# Haldane relations: thermodynamics from $u$ and $K$

A gapless one-dimensional liquid of spinless fermions has two low-energy parameters: a velocity $u$ and a dimensionless stiffness $K$. They fix the compressibility, the charge stiffness, the specific heat and the energies of a finite ring. This page derives these relations twice and then applies them to the quarter-filled Hubbard chain at $U=4t$.

## Conventions and result

We set $\hbar=k_B=1$ and give the particles unit charge. The system is a ring of length $L$ with periodic boundary conditions. The reference state has an odd number $N_0$ of particles, density $n=N_0/L$ and no current.

- $\delta N$ is the number of added particles.
- $J$ is the number of right movers minus the number of left movers. Since $\delta N$ and $J$ are the sum and difference of two integers, $\delta N+J$ is even.
- $\Phi$ is a phase twist: each particle picks up $e^{i\Phi}$ on going once around the ring.
- The charge stiffness is $\mathcal D=L\,\partial^2E/\partial\Phi^2$ at $\Phi=0$.
- $E$ is measured from the extensive energy $Le_0$, with the linear term $\mu\,\delta N$ removed.

To order $1/L$, the lowest energy for given $\delta N$ and $J$ is

$$E=\frac{\pi u}{2L}\left(\frac{\delta N^2}{K}+KJ^2\right)-\frac{\pi u}{6L}.$$

The relations that go with it are

$$\frac{\partial n}{\partial\mu}=\frac{K}{\pi u},\qquad \mathcal D=\frac{uK}{\pi},\qquad c_v=\frac{\pi T}{3u}.$$

With $v_N=u/K$ and $v_J=uK$ they imply $u^2=v_Nv_J$. Galilean invariance adds $uK=\pi n/m$. For fermions with spin, the charge mode gives $\partial n/\partial\mu=2K_\rho/(\pi u_\rho)$.

## Route A: diagonalise the boson Hamiltonian

### A1. Fields

Let $\phi$ and $\theta$ obey $[\phi(x),\partial_y\theta(y)]=i\pi\delta(x-y)$. The density deviation is $\delta n(x)=-\partial_x\phi/\pi$, and the fermion operator carries the phase factor $e^{i\theta}$. The Hamiltonian is

$$H=\frac{u}{2\pi}\int_0^L dx\left[K(\partial_x\theta)^2+\frac1K(\partial_x\phi)^2\right].$$

### A2. Uniform parts

Adding $\delta N$ particles gives the uniform part $\partial_x\phi=-\pi\,\delta N/L$.

Moving one particle from the left to the right Fermi point changes $J$ by 2. It shifts the phase winding of the fermion operator by $2\pi$. Hence the uniform part of $\partial_x\theta$ is $\pi J/L$. Inserting both gives

$$E_{\rm uniform}=\frac{u}{2\pi}L\left[K\frac{\pi^2J^2}{L^2}+\frac{\pi^2\delta N^2}{KL^2}\right]=\frac{\pi u}{2L}\left(\frac{\delta N^2}{K}+KJ^2\right).$$

### A3. Oscillators

Write $P=\partial_x\theta/\pi$, which is the momentum conjugate to $\phi$. With Fourier components normalised by $1/\sqrt L$, the remaining part is

$$H_{\rm osc}=\sum_{q\ne0}\left[\frac{\pi uK}{2}P_qP_{-q}+\frac{uq^2}{2\pi K}\phi_q\phi_{-q}\right].$$

Each term is an oscillator of mass $M=1/(\pi uK)$ and spring constant $M\omega_q^2=uq^2/(\pi K)$. The product of the two coefficients gives $\omega_q^2=u^2q^2$, so $K$ drops out of the frequency.

The ground-state fluctuation is $\langle\phi_q\phi_{-q}\rangle=1/(2M\omega_q)=\pi K/(2|q|)$. The static structure factor follows as

$$S(q)=\frac{q^2}{\pi^2}\langle\phi_q\phi_{-q}\rangle=\frac{K|q|}{2\pi}.$$

This identifies the $K$ of the Hamiltonian with the $K$ used in Route B.

### A4. Zero-point energy

The wave numbers are $q=2\pi\ell/L$ with nonzero integer $\ell$. The zero-point energy is therefore

$$\frac12\sum_{q\ne0}u|q|=\frac{2\pi u}{L}\sum_{\ell\ge1}\ell.$$

A smooth cutoff $e^{-\alpha|q|}$ turns the sum into a function of $s=2\pi\alpha/L$:

$$\sum_{\ell\ge1}\ell e^{-s\ell}=\frac{e^{-s}}{(1-e^{-s})^2}=\frac1{s^2}-\frac1{12}+O(s^2).$$

The first term gives $uL/(2\pi\alpha^2)$. It is proportional to $L$ and belongs to $Le_0$. The second gives $-\pi u/(6L)$. Together with A2 this is the stated ring energy.

### A5. Thermodynamics

*Compressibility.* At $J=0$ the energy gives $\partial\mu/\partial n=L\,\partial^2E/\partial N^2=\pi u/K$, which inverts to $\partial n/\partial\mu=K/(\pi u)$.

*Stiffness.* A twist adds $\Phi/L$ to $\partial_x\theta$ and so replaces $J$ by $J+\Phi/\pi$. At $J=0$ the energy rises by $uK\Phi^2/(2\pi L)$. Hence $\mathcal D=uK/\pi$.

*Specific heat.* At fixed $\delta N$ and $J$, the temperature acts on the oscillators. For $L\to\infty$ their free energy per length is

$$f=T\int_{-\infty}^{\infty}\frac{dq}{2\pi}\ln\left(1-e^{-u|q|/T}\right)=\frac{T^2}{\pi u}\int_0^\infty dx\,\ln(1-e^{-x})=-\frac{\pi T^2}{6u}.$$

Then $c_v=-T\,\partial^2f/\partial T^2=\pi T/(3u)$.

### A6. Galilean invariance

Let the particles have mass $m$ and an interaction that depends on their separations. Multiply the zero-momentum ground state by $\exp(2\pi i\sum_jx_j/L)$. Each particle gains momentum $2\pi/L$, the interaction energy is unchanged, and the new state has $J=2$. Equating the two expressions for the energy gain gives

$$\frac{N_0}{2m}\left(\frac{2\pi}{L}\right)^2=\frac{\pi uK}{2L}\,2^2\quad\Rightarrow\quad uK=\frac{\pi n}{m}.$$

### A7. Spin

Define $\phi_\rho=(\phi_\uparrow+\phi_\downarrow)/\sqrt2$ and $\theta_\rho$ likewise. The charge Hamiltonian has the form of A1 with $u_\rho,K_\rho$, and the total density deviation is $\delta n=-\sqrt2\,\partial_x\phi_\rho/\pi$. A uniform $\delta n$ costs the energy density

$$\frac{u_\rho}{2\pi K_\rho}\,\frac{\pi^2\delta n^2}{2}=\frac{\pi u_\rho}{4K_\rho}\delta n^2 .$$

Two derivatives with respect to $\delta n$ give $\partial n/\partial\mu=2K_\rho/(\pi u_\rho)$. A twist common to both spins adds $\sqrt2\,\Phi/L$ to $\partial_x\theta_\rho$, so $\mathcal D=2u_\rho K_\rho/\pi$. The spin mode adds its own oscillators, with velocity $u_\sigma$. Thus

$$c_v=\frac{\pi T}{3}\left(\frac1{u_\rho}+\frac1{u_\sigma}\right).$$

## Route B: response theory and a gas of sound quanta

This route uses no field Hamiltonian. It starts from two observable properties of the ground state.

### B1. The input

Let $n_q=\int dx\,e^{-iqx}\delta n(x)$. For $q\to0$, $n_q$ creates a sharp mode of energy $u|q|$ from the ground state. The strength of this mode defines $K$:

$$\frac1L\sum_{\rm mode}|\langle \nu|n_q|0\rangle|^2=\frac{K|q|}{2\pi}.$$

All other excited states together add nothing to the static density response as $q\to0$.

### B2. Compressibility

Apply a slow potential through $V=-\lambda\int dx\cos(qx)\,\delta n(x)=-\frac\lambda2(n_q+n_{-q})$. Both terms contribute equally to the second-order energy:

$$\Delta E=-\frac{\lambda^2}{4}\cdot\frac{2}{u|q|}\cdot\frac{LK|q|}{2\pi}=-\frac{\lambda^2LK}{4\pi u}.$$

For a slow potential, the local chemical potential changes by $\lambda\cos qx$, and the energy is $-\frac12(\partial n/\partial\mu)\lambda^2\cos^2qx$ per length. Its integral is $-\frac14L\lambda^2\,\partial n/\partial\mu$. Comparison gives $\partial n/\partial\mu=K/(\pi u)$.

Free fermions of mass $m$ check the factor. Summing over particle-hole pairs gives the static response $\frac{m}{\pi q}\ln\frac{k_F+q/2}{k_F-q/2}$. Its limit $q\to0$ is $m/(\pi k_F)$, which is the result for $K=1$ and $u=k_F/m$.

### B3. Charge stiffness

Couple a static vector potential $A(x)$ to the current. To second order the Hamiltonian gains $-\int A\,j\,dx$ and a diamagnetic term with expectation value $\frac12\mathcal T\int A^2dx$.

First take $A(x)=A_0\cos qx$ with $q\neq0$ an allowed wave number. A single-valued gauge transformation removes it, so the energy cannot change:

$$0=\frac{LA_0^2}{4}\left[\mathcal T-\frac2L\sum_\nu\frac{|\langle\nu|j_q|0\rangle|^2}{E_\nu}\right].$$

The continuity equation gives $|\langle\nu|j_q|0\rangle|=(E_\nu/|q|)\,|\langle\nu|n_q|0\rangle|$. For the mode, this ratio is $u$. Its part of the sum is

$$\frac{2}{u|q|}\,u^2\,\frac{K|q|}{2\pi}=\frac{uK}{\pi}.$$

Call the contribution of all other states $\mathcal I$. Then $\mathcal T=uK/\pi+\mathcal I$.

Now take a uniform $A=\Phi/L$. At $q=0$ the density mode is absent, while the other states contribute the same $\mathcal I$ by continuity in $q$. The energy is

$$\Delta E=\frac{LA^2}{2}(\mathcal T-\mathcal I)=\frac{uK}{2\pi L}\Phi^2,$$

and therefore $\mathcal D=uK/\pi$.

With Galilean invariance, $\mathcal T=n/m$. The uniform current is the total momentum divided by $m$, and the zero-momentum ground state is annihilated by it. Hence $\mathcal I=0$ and $uK=\pi n/m$.

### B4. Specific heat

Let the low-energy excitations be independent bosons, one for each $q\ne0$, with energy $u|q|$. Their energy per length is

$$w(T)=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{u|q|}{e^{u|q|/T}-1}=\frac{T^2}{\pi u}\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi T^2}{6u}.$$

Its temperature derivative is $c_v=\pi T/(3u)$. Integration of $c_v=-T\,\partial^2f/\partial T^2$, with zero entropy at $T=0$, gives $f=e_0-\pi T^2/(6u)$.

### B5. Energies of the ring

*Number.* Expanding $Le(N/L)$ to second order in $\delta N$ gives $\frac{\delta N^2}{2L}\frac{\partial\mu}{\partial n}=\frac{\pi u}{2KL}\delta N^2$.

*Current.* Follow the ground state while $\Phi$ grows from 0 to $2\pi p$, with integer $p$. A gauge transformation removes this twist and leaves an eigenstate of the original ring in which $p$ particles have moved from left to right. Thus $J=2p$ and $\Phi=\pi J$. For an even particle number, the symmetric filling of momenta belongs to antiperiodic boundary conditions. The periodic ring differs from it by a twist $\pm\pi$, so $\Phi=\pi J$ holds with odd $J$ as well. B3 then gives the energy $\frac{\pi uK}{2L}J^2$.

*Zero-point term.* In imaginary time $\tau$, a mode $\omega=u|q|$ treats $x$ and $u\tau$ alike. Let $Z$ be the partition function on a torus with sides $L$ and $b=u/T$, with the term proportional to the area removed. For $L\gg b$, B4 gives

$$-\ln Z=\frac{L}{T}\left(-\frac{\pi T^2}{6u}\right)=-\frac{\pi}{6}\frac Lb.$$

Exchanging the sides gives $-\ln Z=-\frac\pi6\frac bL$ for $b\gg L$. In that limit $-\ln Z=E/T$, so $E=-\pi u/(6L)$. The sum of the three parts is the stated energy.

### B6. Spin

At zero magnetisation, exchange of the two spin directions leaves the total density unchanged and reverses the sign of a spin boson. The total density therefore creates single charge bosons and no single spin bosons. For the total density, $K_\rho$ is defined by the mode strength $K_\rho|q|/\pi$, twice that of B1. Steps B2 and B3 then give $\partial n/\partial\mu=2K_\rho/(\pi u_\rho)$ and $\mathcal D=2u_\rho K_\rho/\pi$. In B4 the energies of the two boson gases add.

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Starting point | Quadratic Hamiltonian in $\phi$ and $\theta$ | Sharp density mode with energy $u\lvert q\rvert$ and strength $K\lvert q\rvert/2\pi$ |
| Stiffness | Twist shifts the uniform part of $\partial_x\theta$ | Gauge invariance, continuity equation, and a contribution $\mathcal I$ continuous at $q=0$ |
| Specific heat | Oscillators of the same Hamiltonian | Independent bosons exhaust the low-energy states |
| Term $-\pi u/6L$ | Smooth cutoff; part proportional to $L$ absorbed in $e_0$ | Symmetry under exchange of $x$ and $u\tau$ |
| Galilean relation | Boost of the ground state | Conserved current and $\mathcal T=n/m$ |
| With spin | Separate quadratic charge and spin Hamiltonians | Spin-exchange symmetry and two independent boson gases |

Both routes assume a gapless liquid, low temperature and a long ring. Route A needs the operator content of the theory. Route B needs smooth dependence of the bulk energy on density.

Temperature $T$ is varied in the plot, which compares the specific heat from all band levels with $c_v=\pi T/(3u)$ for free spinless fermions on an infinite half-filled chain with hopping $t$, lattice constant 1 and $u=2t$. The two agree at low temperature. On warming, the full result first rises above the straight line and then falls below it.

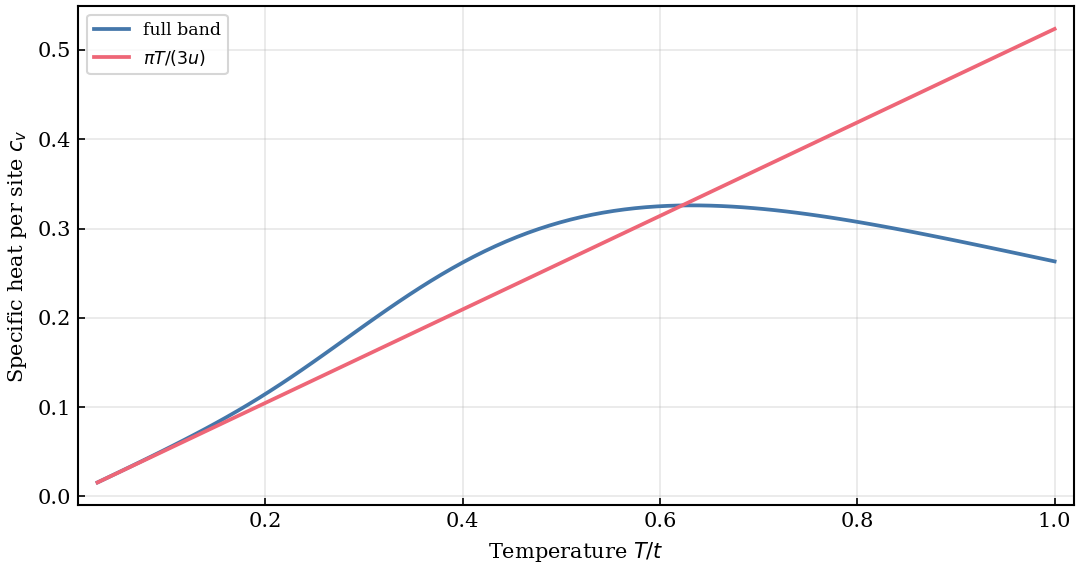

A ring of free spinless fermions tests the complete energy formula. Take 402 sites with hopping $t$, lattice constant 1 and $N_0=$ 201. Then $K=1$, $u=2t$ and $\mu=0$. For $\delta N=J=2$, the direct sum over occupied levels, less its extensive part, is 0.05991 $t$. The formula gives 0.05991 $t$.

## Application: quarter-filled Hubbard chain at $U=4t$

The chain has lattice constant 1 and 0.5 electrons per site, at zero magnetisation. Energies are in units of $t$, and $\gamma=U/(4t)=1$.

### Bethe ansatz energies

The Lieb–Wu equations for the ground state reduce to one equation for the density $r(k)$ of charge momenta on $[-Q,Q]$:

$$r(k)=\frac1{2\pi}+\cos k\int_{-Q}^{Q}dk'\,R(\sin k-\sin k')\,r(k').$$

The kernel is

$$R(x)=\frac1\pi\int_0^\infty\frac{\cos(\omega x)\,d\omega}{1+e^{2\gamma\omega}}=\int_{-\infty}^{\infty}\frac{dy}{4\gamma\cosh[\pi(x-y)/2\gamma]}\,\frac{\gamma}{\pi(\gamma^2+y^2)}.$$

The second form follows from the convolution theorem. Density and energy per site are $n=\int r\,dk$ and $e=-2\int\cos k\;r\,dk$. We solve the equation at the $Q$ that gives quarter filling, found by two Newton steps from $Q=$ 1.28, and at two edges displaced from it by 0.03:

| $Q$ | $n$ | $e/t$ |
|---|---|---|
| 1.26076 | 0.4877749 | -0.7488611 |
| 1.29076 | 0.5000000 | -0.7580468 |
| 1.32076 | 0.5121694 | -0.7665960 |

Label the rows $-,0,+$. The second divided difference estimates the inverse compressibility:

$$\frac{\partial\mu}{\partial n}\simeq\frac{2}{n_+-n_-}\left[\frac{e_+-e_0}{n_+-n_0}-\frac{e_0-e_-}{n_0-n_-}\right].$$

Its value is 4.01 $t$.

### Velocities

The dressed energy $\varepsilon(k)$ of a charge excitation obeys

$$\varepsilon(k)=-2\cos k-\mu+\int_{-Q}^{Q}dk'\cos k'\,R(\sin k-\sin k')\,\varepsilon(k'),\qquad\varepsilon(\pm Q)=0.$$

Differentiate with respect to $k$ and integrate by parts. The boundary terms vanish, which leaves

$$\varepsilon'(k)=2\sin k+\cos k\int_{-Q}^{Q}dk'\,R(\sin k-\sin k')\,\varepsilon'(k').$$

The dressed momentum has slope $2\pi r(k)$. The charge velocity is therefore $u_\rho=\varepsilon'(Q)/[2\pi r(Q)]$, with the value 1.81 $t$.

For spin rapidity $\lambda$, the dressed energy and density are $\int\cos k\,s(\lambda-\sin k)\,\varepsilon\,dk$ and $\int s(\lambda-\sin k)\,r\,dk$, where $s(y)=1/[4\gamma\cosh(\pi y/2\gamma)]$. The spin Fermi point lies at $\lambda\to\infty$, where $s(\lambda-\sin k)$ becomes proportional to $e^{\pi\sin k/2\gamma}$. Differentiation with respect to $\lambda$ and an integration by parts in $k$ give

$$u_\sigma=\frac{\int_{-Q}^{Q}e^{\pi\sin k/2\gamma}\,\varepsilon'(k)\,dk}{2\pi\int_{-Q}^{Q}e^{\pi\sin k/2\gamma}\,r(k)\,dk}.$$

The value is 0.882 $t$, below the charge velocity.

### Reading off $K_\rho$

The compressibility relation turns the energies and $u_\rho$ into

$$K_\rho=\frac{\pi u_\rho}{2}\left(\frac{\partial\mu}{\partial n}\right)^{-1},$$

which equals 0.712.

An analytic derivative checks the difference formula. Define the dressed charge by $\xi(k)=1+\int_{-Q}^{Q}dk'\cos k'\,R(\sin k-\sin k')\,\xi(k')$. Moving both edges gives $dn/dQ=2r(Q)\xi(Q)$. Since $\varepsilon$ vanishes at the edges, its change at fixed $k$ is $-\xi(k)\,d\mu$. Keeping $\varepsilon(Q)=0$ then requires $d\mu/dQ=\varepsilon'(Q)/\xi(Q)$. Hence

$$\frac{\partial n}{\partial\mu}=\frac{2r(Q)\xi(Q)^2}{\varepsilon'(Q)}=\frac{\xi(Q)^2}{\pi u_\rho},\qquad K_\rho=\frac{\xi(Q)^2}{2}.$$

This gives $K_\rho=$ 0.711, in agreement with the energy route to within one part in a thousand.

The remaining relations now follow without further Bethe ansatz input:

| Quantity | Relation | Value |
|---|---|---|
| Compressibility $\partial n/\partial\mu$ | $2K_\rho/(\pi u_\rho)$ | 0.250 $/t$ |
| Charge stiffness $\mathcal D$ | $2u_\rho K_\rho/\pi$ | 0.822 $t$ |
| Number velocity $v_N$ | $u_\rho/K_\rho$ | 2.55 $t$ |
| Current velocity $v_J$ | $u_\rho K_\rho$ | 1.29 $t$ |
| Specific heat per site, $c_v/T$ | $\frac\pi3(1/u_\rho+1/u_\sigma)$ | 1.76 $/t$ |

To restore units with lattice constant $a$, multiply the velocities by $a/\hbar$ and $c_v/T$ by $k_B^2$.